# The slope of an isotherm and the noise in the coverage

An adsorption isotherm is measured by changing the gas pressure and recording how much sticks. A different experiment keeps the pressure fixed and counts the atoms on the same patch of surface again and again, recording how the count scatters. In equilibrium, both experiments yield the same quantity.

The figure shows this for a lattice model of oxygen on a square metal surface. Atoms repel each other with energy $V_1$ as nearest neighbours and $V_2$ as diagonal neighbours. Panel (a) gives the coverage $\theta=\langle N\rangle/M$, for $N$ atoms on $M$ sites, and panel (b) the variance of $N$ per site. The horizontal axis is $x=(\mu-f)/kT$, where $\mu$ is the chemical potential of oxygen and $f$ the free energy of an isolated adsorbed atom.

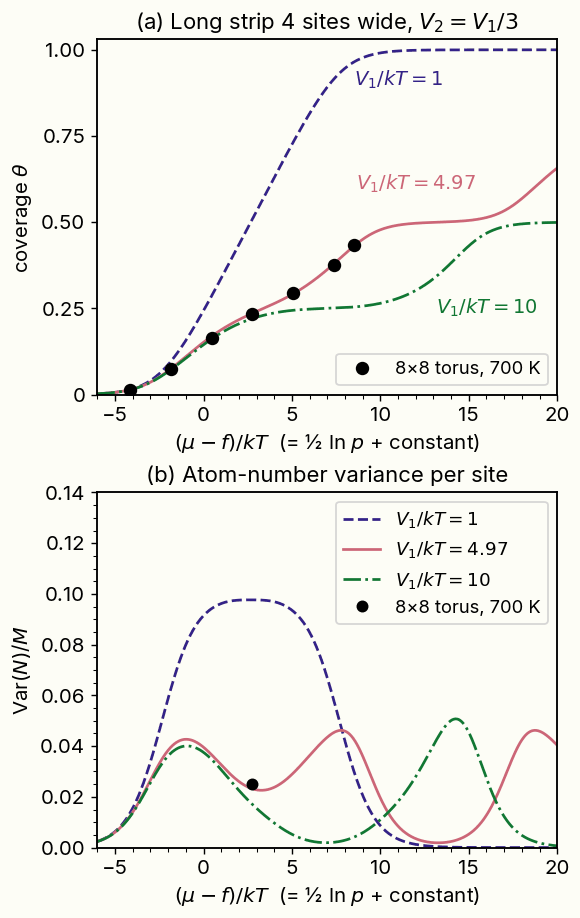

Start with the dashed blue curve. In (a) it climbs from $\theta=0.25$ to $0.75$ while $x$ increases by about 5.2, a mean slope of $0.50/5.2\approx0.096$. Over the same range of $x$ in (b), the blue curve runs along its flat top. Its height there is the slope just found.

The reason takes one line. At equilibrium, a state with $N$ atoms has a probability proportional to $e^{xN}$ times a factor independent of $x$. Raising $x$ therefore shifts weight towards states with more atoms, and the mean can move only as far as the counts are already spread:

$$\frac{d\theta}{dx}=\frac{\operatorname{Var}(N)}{M}.$$

The repulsions sit in the other factor, so the relation holds however strong they are.

**From noise to coverage.** Since the variance is a slope, the area beneath it is a coverage. Take the first hump of the green curve in (b). It is about 0.04 high and 5.8 wide at half height, so its area is roughly $0.04\times5.8\approx0.23$, slightly low because the product treats the tails crudely. Now find the first shelf of the green curve in (a). The scatter alone has told you, nearly, how many atoms the surface took up before it stopped filling.

It stops there because each atom has claimed a $2\times2$ block of sites, and any further atom must pay for repulsion. The count becomes stiff: it responds little to pressure and, for the same reason, hardly fluctuates. The blue curve passes through this coverage near $x=0$, where its variance is about 0.09. Compare that with the green valley near $x=7$. Two surfaces holding equal amounts of oxygen can differ in noise by a factor of tens, and the noise reveals which one is close to a preferred filling.

**In terms of pressure.** Oxygen arrives as O$_2$ and adsorbs as atoms, so $x$ grows as $\tfrac12\ln p$, and

$$\frac{d\theta}{d\ln p}=\frac{\operatorname{Var}(N)}{2M}.$$

The black dots, computed for an $8\times8$ surface with periodic edges at 700 K, allow a test. The single dot in (b), at 0.025, uses one pressure only. It predicts a slope of 0.0125 per unit of $\ln p$, or about 0.029 more coverage per tenfold rise in pressure. In (a), take the dots on either side of the one at the same $x$. They are four decades of pressure apart and differ in coverage by about 0.13, or 0.032 per decade. The second figure should be the larger one: it averages over a stretch whose middle, as the red curve in (b) shows, lies in a dip.

That dot also sits a little above the red curve, which belongs to a long strip only four sites wide. Fluctuations feel the size of the system more than the mean coverage does, so the depths of the valleys should not be carried over to an extended surface. In an experiment, likewise, the counted patch must be much wider than the distance over which atoms influence one another, and it must exchange atoms freely with its surroundings. The energies behind the red curve are rough values for palladium, whose real surface would begin to oxidise within the pressure range of the dots; the relation between slope and scatter does not depend on those values.